Cure shrinkage stress of a moulding-compound film gelled on a rigid substrate

Problem

I consider a film of silica-filled moulding compound that cures at constant temperature while bonded to a flat, rigid substrate. The film is laterally unbounded, its upper face is free, and its thickness at gelation is h = 0.3 mm. The conversion α is uniform and runs from 0 to 1. Without constraint the filled compound would lose s = 0.3 % of its initial volume over the whole cure, linearly in α.

I model the compound as homogeneous and isotropic. Below the gel conversion αg it flows and carries no stress. Above αg each shrinkage increment adds elastic stress at the modulus of that moment, and stress already stored neither relaxes nor changes as the network stiffens. The biaxial modulus M = E/(1 − ν), with Young's modulus E and Poisson's ratio ν, grows as

M(α) = M₁ [(α − αg)/(1 − αg)]^m, with m > 0.

I assume αg = 0.4, m = 2, a constant ν = 0.35, and E₁ = 1.5 GPa for the fully cured compound at the cure temperature. All numerical results belong to this model compound.

I want to find:
(a) the in-plane stress at full cure and the force per unit width in the film;
(b) the stress at α = 0.9, and the conversion at which half the final stress is reached;
(c) the change of thickness between gelation and full cure;
(d) the in-plane strain change if the cured film is released from the substrate.

Solution

I count tension and extension as positive, with x and y in the film plane and z along the normal.

The unconstrained volume is V = V₀(1 − sα), so a free length L varies as (1 − sα)^(1/3) and

dL/L = −s dα/[3(1 − sα)].

To first order in s, each step dα therefore brings a free strain −(s/3) dα in every direction.

Above the gel point I add this free strain to the elastic strain increment from Hooke's law:

dεxx = [dσxx − ν(dσyy + dσzz)]/E − (s/3) dα, (1)

with the corresponding equations for y and z.

No field depends on x or y, so equilibrium without body forces makes σzz independent of z. It vanishes at the free face and hence throughout the film. The rigid substrate imposes dεxx = dεyy = 0, and in-plane symmetry gives σxx = σyy = σ. Equation (1) becomes

0 = (1 − ν) dσ/E − (s/3) dα,

that is,

dσ = M(α) (s/3) dα. (2)

The increment is positive, so the film goes into tension.

I integrate (2) from σ = 0 at αg. With u = (α − αg)/(1 − αg), I have dα = (1 − αg) du and M = M₁u^m. The integral of u^m from 0 to u is u^(m+1)/(m + 1), which gives

σ(α) = σ₁ [(α − αg)/(1 − αg)]^(m+1), (3)

where the stress at full cure is

σ₁ = M₁ s (1 − αg)/[3(m + 1)]. (4)

This is the product of the linear shrinkage after gelation, e = s(1 − αg)/3, and the modulus averaged over that interval, M₁/(m + 1).

(a) The final biaxial modulus is

M₁ = 1.5 GPa/(1 − 0.35) = 2.31 GPa,

and its average after gelation is M₁/(m + 1) = 769 MPa. The linear shrinkage after gelation is

e = 0.3 % × (1 − 0.4)/3 = 0.0600 %.

Equation (4) then gives the tensile stress

σ₁ = 769 MPa × 0.0600 % = 0.462 MPa.

The stress is uniform through the thickness, so to first order in s the force per unit width is

σ₁h = 0.462 MPa × 0.3 mm = 138 N/m.

The whole shrinkage acting on the final modulus would give M₁s/3 = 2.31 MPa, which is 5 times σ₁. In (4) the factor 1 − αg removes the shrinkage taken up by flow, and the factor 1/(m + 1) accounts for the shrinkage that occurs while the network is still soft.

How much stress do the flow and the soft network each remove as the cure proceeds? The plot shows the stress (3) against conversion for s = 0.3 %, αg = 0.4, m = 2 and M₁ = 2.31 GPa, beside the straight lines that the final modulus would give if it acted from the start or from gelation on. Flow delays the onset and lowers the final stress from 2.31 MPa to 1.38 MPa, and the gradual stiffening lowers it further to 0.462 MPa, most of which builds up late in the cure.

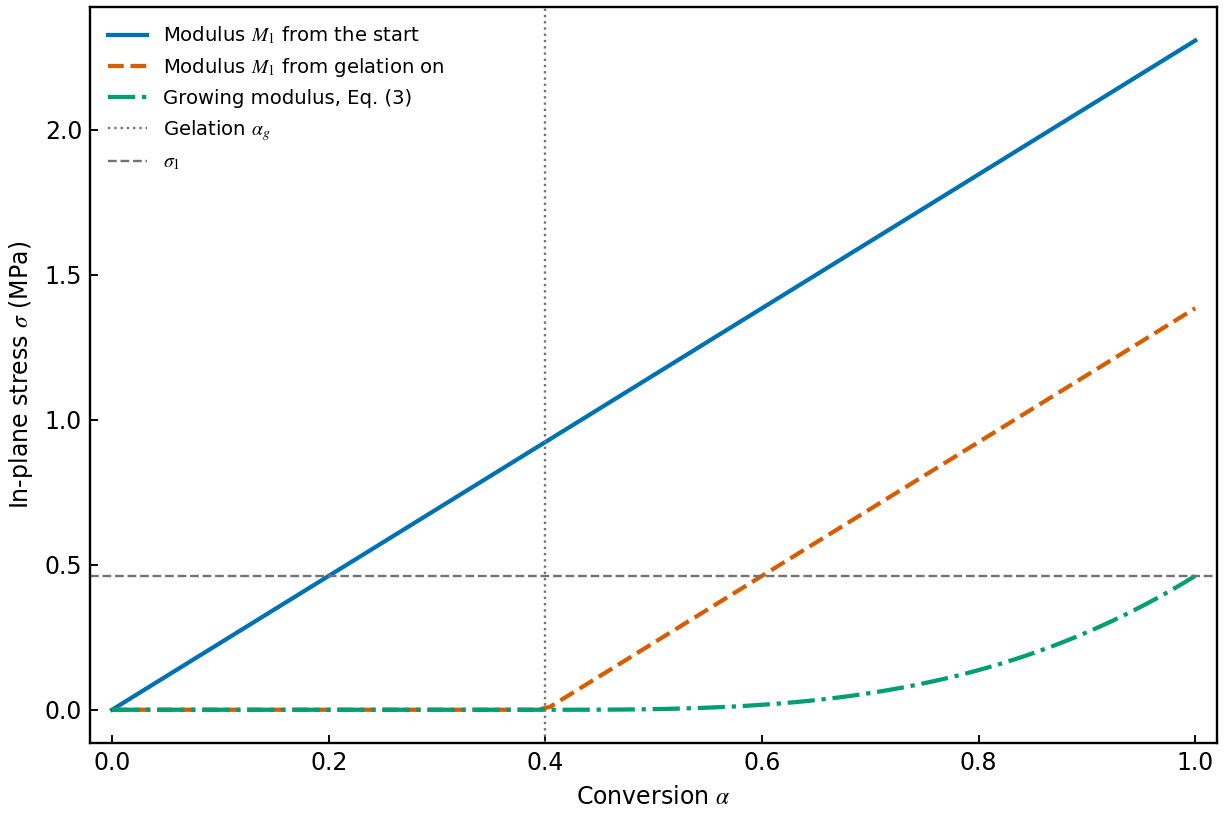

(b) At α = 0.9 I have u = 0.833, and (3) gives

σ = 0.462 MPa × 0.579 = 0.267 MPa.

The remaining cure thus supplies 42.1 % of the final stress. Setting u^(m+1) = 1/2 gives the conversion at half the final stress:

α = αg + (1 − αg) × 2^(−1/(m+1)) = 0.876.

(c) The z counterpart of (1), with dσzz = 0 and dσ from (2), is

dεzz = −2ν dσ/E − (s/3) dα = −[(1 + ν)/(1 − ν)] (s/3) dα.

The modulus has cancelled, and with constant ν the integral from αg to 1 gives

Δh = −h e (1 + ν)/(1 − ν) = −0.3 mm × 0.0600 % × 2.08 = −374 nm.

The thickness shrinks by more than the free amount he because the in-plane tension adds a Poisson contraction.

(d) Release takes place at α = 1, so dα = 0 and the modulus is M₁. Taking σ from σ₁ to zero in (1) changes the in-plane strain by

Δε = −σ₁/M₁ = −e/(m + 1) = −0.0200 %.

The released film recovers the fraction 1/(m + 1) of the in-plane shrinkage that the substrate prevented. The remaining fraction m/(m + 1) has become part of its stress-free dimensions.

These results hold for s ≪ 1, shrinkage linear in a uniform conversion, constant temperature, and an isotropic, incrementally elastic film without relaxation that is laterally unbounded, free on top and bonded to a rigid substrate.